Cramér–Rao bound on the timing of a gradual end point

1. Premises

An end-point monitor records a signal x(t) during a fixed interval ta ≤ t ≤ tb. The instant at which the etched film begins to clear is to be inferred from this record. We derive a lower limit on the variance of the estimate from four premises.

Premise 1 (signal). The film is exposed to the plasma on a fraction φ of the wafer, the open area. The points of this area clear at instants spread uniformly between the start time t₀ and the finish time te = t₀ + Tc, where Tc > 0 is the clearing time. The share of the open area that has cleared at time t is then g((t − t₀)/Tc), with

g(u) = 0 for u ≤ 0,   g(u) = u for 0 < u < 1,   g(u) = 1 for u ≥ 1.   (1)

The noise-free signal s(t) is a constant background B plus a positive constant κ times the fraction of the wafer that is open and has not yet cleared. It equals B + κφ(1 − g), or

s(t) = A − D g((t − t₀)/Tc),   A = B + κφ,   D = κφ.   (2)

The signal thus stays at the level A until t₀, falls linearly by D during the time Tc, and then stays at A − D.

Premise 2 (noise). The record is x(t) = s(t) + n(t), where n(t) is Gaussian white noise of zero mean, independent of the signal and its parameters. With E denoting the expectation,

E[n(t) n(t′)] = N₀ δ(t − t′).   (3)

The Fourier transform of (3) with respect to t − t′ is the constant N₀. This is the two-sided spectral density, defined per hertz over positive and negative frequencies; the one-sided density, defined over positive frequencies, is 2N₀. The meaning of (3) is that the integrals of n against square-integrable functions f₁, f₂, … are jointly Gaussian, with zero mean and covariance

E[(∫ f₁ n dt)(∫ f₂ n dt)] = N₀ ∫ f₁ f₂ dt.   (4)

Integrals without limits run over the record. By (4), the average of the noise over a time Ts has variance N₀/Ts, and averages over disjoint intervals are independent.

Premise 3 (prior knowledge). The quantities A, D, Tc and N₀ are known. The start time is a fixed unknown number in an open interval t₁ < t₀ < t₂ of width w = t₂ − t₁. The record covers the times from t₁ to t₂ + Tc, so that it contains the whole ramp for every admissible t₀.

Premise 4 (estimator). An estimator t̂ is a real-valued function of the record with finite variance. It is unbiased: E[t̂] = t₀ for every t₀ in the interval of Premise 3. It may be linear or nonlinear. A filtered or sampled version of the record is itself a function of the record, so estimates formed from such data are included.

2. The likelihood ratio of two signals

The precision with which t₀ can be found depends on how well the record separates two candidate signals. Let s(t) be the true signal and s(t) + r(t) an alternative, with r not zero. Define their distance λ > 0, measured in units of the noise, by

λ² = (1/N₀) ∫ r(t)² dt.   (5)

Choose an orthonormal basis e₁, e₂, … of the square-integrable functions on the record, with the first member along the difference of the signals:

e₁(t) = r(t)/(λ√N₀).

The record is equivalent to the set of coefficients

zⱼ = (1/√N₀) ∫ eⱼ(t) [x(t) − s(t)] dt.   (6)

If the signal is s, the bracket is the noise. By (4) and orthonormality, the zⱼ are then uncorrelated Gaussian variables of zero mean and unit variance, and being jointly Gaussian they are independent. If the signal is s + r, the bracket contains the additional term r. This shifts the mean of z₁ to λ and leaves the other coefficients unchanged, because r is orthogonal to e₂, e₃, and so on.

The coefficients beyond the first therefore have the same distribution in both cases and cancel from the ratio of probability densities. Writing z for z₁, the likelihood ratio of the alternative to the true signal is

Λ = exp[−(z − λ)²/2] / exp(−z²/2) = exp(λz − λ²/2).   (7)

It converts expectations E under the true signal into expectations E′ under the alternative: for a function Y of the record,

E′[Y] = E[YΛ].   (8)

We need the first two moments of Λ. Completing the square in the Gaussian integral gives E[exp(βz)] = exp(β²/2) for any real β. With β = λ and β = 2λ in turn,

E[Λ] = 1,   E[Λ²] = exp(−λ²) exp(2λ²) = exp(λ²).

Consequently

E[(Λ − 1)²] = exp(λ²) − 1.   (9)

3. An inequality for the variance

Take as the alternative the same ramp with the start time t₀ + h, where h ≠ 0 and t₀ + h is admissible. Premise 4 applies to both start times, so E[t̂] = t₀ and E′[t̂] = t₀ + h. Using (8) with Y = t̂ − t₀,

E[(t̂ − t₀)(Λ − 1)] = E′[t̂ − t₀] − E[t̂ − t₀] = h.   (10)

An estimator whose mean follows the start time must therefore be correlated with the likelihood ratio. The Cauchy–Schwarz inequality, (E[UV])² ≤ E[U²] E[V²], holds for any two random variables with finite second moments. Apply it with U = t̂ − t₀ and V = Λ − 1. The mean square of U is the variance of t̂, and that of V is given by (9), so that

h² ≤ Var(t̂) [exp(λ²) − 1],

or

Var(t̂) ≥ h² / [exp(λ²) − 1].   (11)

This is the Hammersley–Chapman–Robbins inequality for a signal in white Gaussian noise. No derivative of the signal was taken in obtaining it, so the corners of the ramp at t₀ and te do not affect its validity. It remains to find λ as a function of h.

4. The distance between two ramps and the bound

Let 0 < h ≤ Tc, and measure time from the true start by y = t − t₀. The delayed ramp lies above the true one, and subtracting the two expressions (2) gives

r = Dy/Tc   for 0 ≤ y ≤ h,
r = Dh/Tc   for h ≤ y ≤ Tc,
r = D(Tc + h − y)/Tc   for Tc ≤ y ≤ Tc + h,

with r = 0 elsewhere. The difference is a trapezoid of height Dh/Tc, and by Premise 3 it lies within the record. Its flat part contributes (Dh/Tc)²(Tc − h) to the integral of r². Each of its two sloping parts contributes (D/Tc)² h³/3. The sum is

∫ r² dt = (Dh/Tc)² (Tc − h + 2h/3) = (D²h²/Tc) [1 − h/(3Tc)].

For negative h the two ramps exchange roles, and h is replaced by its magnitude. Hence, for |h| ≤ Tc,

λ² = [D²h²/(N₀Tc)] [1 − |h|/(3Tc)].   (12)

The left side of (11) does not depend on h, and the inequality holds for arbitrarily small h because the admissible interval is open. We may therefore pass to the limit h → 0 on the right. In this limit λ → 0 and [exp(λ²) − 1]/λ² → 1, so the right side tends to 1/J, where

J = lim λ²/h² = D²/(N₀Tc).   (13)

The quantity J is the Fisher information of the record about t₀. We have obtained the Cramér–Rao bound for the start time:

Var(t̂) ≥ σ₀²,   σ₀² = N₀Tc/D².   (14)

It holds for every estimator under Premises 1 to 4. Since N₀ has the dimension of signal squared times time, σ₀ is a time, and it is unchanged when the signal is expressed in another unit. In terms of the one-sided density G = 2N₀, the bound reads σ₀² = GTc/(2D²).

The information can also be written as an integral over the record. The quotient r/h tends to ∂s/∂t₀ at every t except the two corners, and its magnitude does not exceed D/Tc. The record has finite length, so the dominated convergence theorem allows the limit to be taken under the integral in (5):

J = (1/N₀) ∫ (∂s/∂t₀)² dt.   (15)

The derivative is D/Tc on the ramp and zero on both plateaus. Equation (15) thus gives (D/Tc)² Tc/N₀, in agreement with (13). Information about t₀ accumulates at the constant rate D²/(N₀Tc²) while the signal falls. When the levels are known, lengthening the plateaus adds nothing to it.

The role of unbiasedness can be read from (10). Suppose that E[t̂] = t₀ + b(t₀), with a differentiable bias b. The covariance of t̂ and Λ is then h + b(t₀ + h) − b(t₀), and the same steps give

Var(t̂) ≥ (1 + db/dt₀)² σ₀².   (16)

A detector whose mean response lags the start by a constant delay has db/dt₀ = 0, so its variance obeys (14) unchanged.

5. An estimator that approaches the bound

To show that the coefficient in (14) cannot be raised, we construct an unbiased estimator and compute its variance. Integrate the deficit A − s(t) over the window from t₁ to t₂ + Tc. The ramp contributes a triangle of area DTc/2. The lower plateau lasts from t₀ + Tc to t₂ + Tc and contributes D(t₂ − t₀). The total is D(t₂ + Tc/2 − t₀), which is linear in t₀. Solving for t₀ and replacing s by the record defines the area estimator

t̂ = t₂ + Tc/2 − (1/D) ∫ [A − x(t)] dt,   integrated from t₁ to t₂ + Tc.   (17)

Substituting x = s + n shows that t̂ − t₀ is 1/D times the integral of the noise over the window. Its mean is zero for every admissible t₀, so Premise 4 is satisfied. The window has length Tc + w, and (4) gives

Var(t̂) = N₀(Tc + w)/D² = σ₀² (1 + w/Tc).   (18)

Let Vmin be the greatest lower bound of the variance, at a given t₀, over all estimators that satisfy Premise 4. Equations (14) and (18) enclose it:

σ₀² ≤ Vmin ≤ σ₀² (1 + w/Tc).   (19)

The two sides meet as w/Tc → 0. No coefficient larger than 1 in (14) can therefore hold for all w. For w ≤ Tc, the least attainable standard deviation lies between σ₀ and √2 σ₀.

6. Clearing time, open area and length of the record

Inserting D = κφ from (2) into (14) gives the bound on the standard deviation,

σ₀ = √(N₀Tc)/(κφ).   (20)

At fixed drop and noise density, σ₀ grows as the square root of the clearing time. The exponent results from two opposing effects, which appear separately if (14) is written with the magnitude of the slope, m = D/Tc:

σ₀² = N₀/(m²Tc).

Doubling Tc at fixed D halves the slope and so divides the rate of information by four. It also doubles the time during which information is collected. The total information is halved, and σ₀ increases by the factor √2.

At fixed κ, N₀ and Tc, σ₀ is inversely proportional to the open area. Halving φ doubles σ₀, and restoring the former value requires the product N₀Tc to be divided by four. The condition that N₀ stay fixed is needed: if N₀ is instead proportional to φ, equation (20) gives σ₀ proportional to 1/√φ.

A requirement that the standard deviation not exceed a value σreq can be met by an unbiased estimator only if σ₀ ≤ σreq. By (14), this necessary condition is

D ≥ Dmin = √(N₀Tc)/σreq,   (21)

or, for the open area, φ ≥ Dmin/κ.

Now relax Premise 3 by letting the record end during the ramp, at tb = t₀ + τ with 0 < τ < Tc. This describes an estimate that has to be delivered before clearing is complete. The derivations of (11) and (15) hold for this record too, and the integrand of (15) is nonzero during the time τ. Thus J = D²τ/(N₀Tc²), and

Var(t̂) ≥ σ₀² Tc/τ.   (22)

An estimate made halfway through the ramp has a variance bound twice that of (14).

7. Unknown clearing time and unknown levels

We next drop the premise that Tc, A and D are known, and again let the record contain the whole ramp. Collect the unknown parameters in a column vector θ. Suppose that q̂ estimates a linear combination q = cᵀθ, where c is a constant vector and ᵀ denotes the transpose. Let q̂ have finite variance and be unbiased throughout a neighbourhood of the true θ.

Take as the alternative the parameter vector θ + hk, with k a fixed nonzero vector. The mean of q̂ changes by h cᵀk, and this replaces h on the right of (10). For Tc > 0 the change of the signal is bounded by a constant times |h| when h is small, and the signal is differentiable in θ except at the corners. Dominated convergence therefore applies as in (15), and λ²/h² tends to kᵀJk. Here J is the Fisher matrix, with elements

Jᵢⱼ = (1/N₀) ∫ (∂s/∂θᵢ)(∂s/∂θⱼ) dt.   (23)

The limit of the inequality (11) becomes Var(q̂) ≥ (cᵀk)²/(kᵀJk). If J is invertible, we may choose k = J⁻¹c, which yields

Var(q̂) ≥ cᵀJ⁻¹c.   (24)

A parameter that is known is omitted from θ, so its row and column are removed from J before the inversion.

We evaluate the bound for a ramp that lies centrally in the record, with a plateau of duration Tp > 0 on each side. For such a record, the matrix separates into blocks if the ramp is described by its midpoint tm = t₀ + Tc/2 and its middle level M = A − D/2, together with Tc and D. With v = (t − tm)/Tc, equation (2) becomes

s = M − D p(v),

where p(v) = v on the ramp, |v| < 1/2, while p = −1/2 before it and p = 1/2 after it. The four derivatives are

∂s/∂tm = D/Tc on the ramp and 0 elsewhere,
∂s/∂M = 1,
∂s/∂Tc = Dv/Tc on the ramp and 0 elsewhere,
∂s/∂D = −p(v).

The first two are even in v and the last two are odd. The record is symmetric about tm, so each element of (23) that pairs an even with an odd derivative vanishes.

On the ramp dt = Tc dv, and the integral of v² from −1/2 to 1/2 is 1/12. The even block, for the pair (tm, M), has the elements

N₀J(tm, tm) = D²/Tc,   N₀J(tm, M) = D,   N₀J(M, M) = Tc + 2Tp.

The odd block, for the pair (Tc, D), has

N₀J(Tc, Tc) = D²/(12Tc),   N₀J(Tc, D) = −D/12,   N₀J(D, D) = Tc/12 + Tp/2.

In the last element, Tp/2 comes from the two plateaus, on which p² = 1/4. The determinants of the two blocks of N₀J are 2D²Tp/Tc and D²Tp/(24Tc). Both are positive, so J is invertible. The first diagonal element of the inverse of a 2 × 2 matrix is its second diagonal element divided by its determinant, which gives

J⁻¹(tm, tm) = σ₀² [1 + Tc/(2Tp)],   (25)

J⁻¹(Tc, Tc) = σ₀² (12 + 2Tc/Tp).   (26)

The start time is t₀ = tm − Tc/2. Because tm and Tc belong to different blocks, (24) contains no cross term, and the bound for t₀ is the bound for tm plus one quarter of the bound for Tc. Three cases follow.

If the levels A and D are unknown but Tc is known, t₀ differs from tm by a known constant, and (25) gives

Var(t̂) ≥ σ₀² [1 + Tc/(2Tp)].   (27)

If the levels are known but Tc is unknown, the rows and columns of M and D are removed. The remaining matrix is diagonal, with inverse elements σ₀² for tm and 12σ₀² for Tc, so that

Var(t̂) ≥ σ₀² + 12σ₀²/4 = 4σ₀².   (28)

If all four parameters are unknown, adding one quarter of (26) to (25) gives

Var(t̂) ≥ σ₀² (4 + Tc/Tp).   (29)

The terms due to the unknown levels vanish as Tp/Tc → ∞, whereas the factor 4 due to the unknown clearing time remains. The finish time te = tm + Tc/2 differs from t₀ in the sign of the coefficient of Tc. That coefficient enters squared, so (27) to (29) hold for estimates of te as well. The bound for the midpoint tm is the same whether Tc is known or not.

8. Numerical illustration: a nitride spacer etch

Consider a model of a nitride spacer etch that obeys Premises 1 and 2. Express the signal as a fraction of its level before clearing, and keep this unit fixed if the open area is changed. The signal falls by D = 5 percent in a clearing time Tc = 2 s. The two-sided noise density is given by √N₀ = 0.2 percent per √Hz, so that N₀ = 4.00 × 10⁻⁶ s.

The magnitude of the slope is m = 2.50 percent per second. Equation (13) gives the information J = 312.5 s⁻², and (14) gives

Var(t̂) ≥ 0.00320 s²,   σ₀ = 56.6 ms.

The bound on the standard deviation is 2.83 percent of the clearing time. By (20), it would rise to 80 ms if the clearing time were doubled, and to 113 ms if the open area were halved, with the other quantities fixed in each case. For a record that ends halfway through the ramp, (22) gives 80 ms.

Assume that the start time is known beforehand to lie in an interval of width w = 1 s. By (18), the area estimator then has a standard deviation of 69.3 ms. According to (19), the least attainable value in this model lies between 56.6 ms and 69.3 ms.

For the cases with further unknowns, assume a plateau of Tp = 5 s on each side of the ramp. The lower bounds on the standard deviation of the start time are then

levels unknown, clearing time known, from (27): 62.0 ms;
levels known, clearing time unknown, from (28): 113 ms;
levels and clearing time unknown, from (29): 119 ms.

Finally, assume a required standard deviation of σreq = 100 ms. With the levels and the clearing time known, the area estimator meets this requirement. By (21), no unbiased estimator can meet it once the drop is below Dmin = 2.83 percent, which corresponds to 0.566 times the original open area. If the clearing time has to be estimated from the same record, the bound of 113 ms exceeds σreq, and no unbiased estimator of the start time meets the requirement even at the original open area.

The plot below shows the bounds on the standard deviation from (14), (28) and (29), and the standard deviation of the area estimator from (18), against the drop D, with Tc = 2 s, √N₀ = 0.2 percent per √Hz, w = 1 s and Tp = 5 s held fixed. All four curves fall as 1/D, that is, inversely with the open area. The bound σ₀ crosses σreq at Dmin; an unknown clearing time doubles the drop at the crossing to 5.66 percent, and unknown levels in addition move it only slightly further, to 5.93 percent.

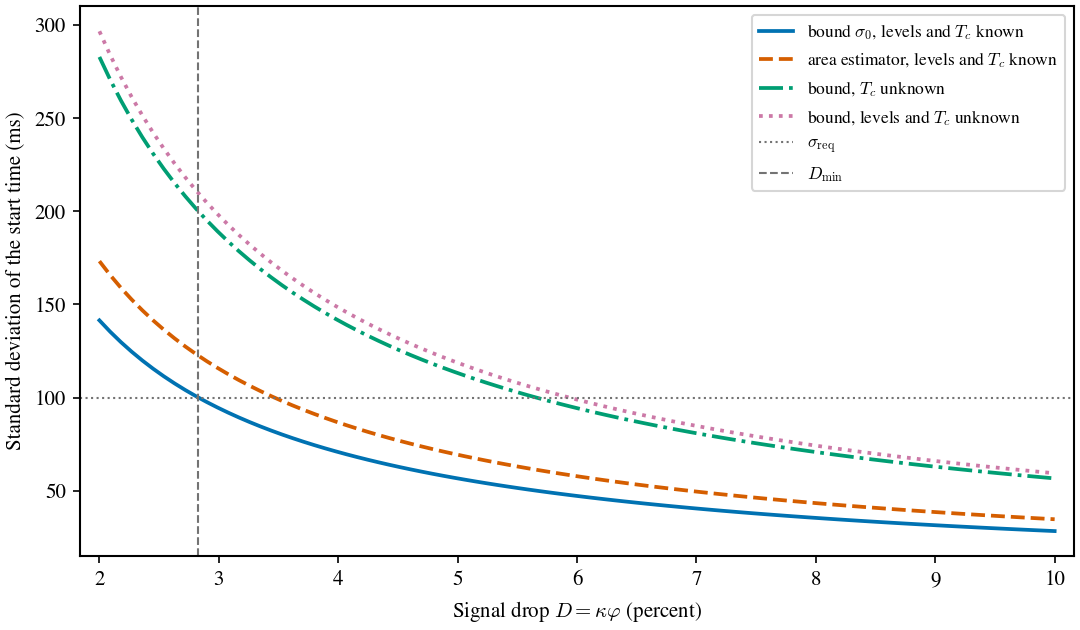

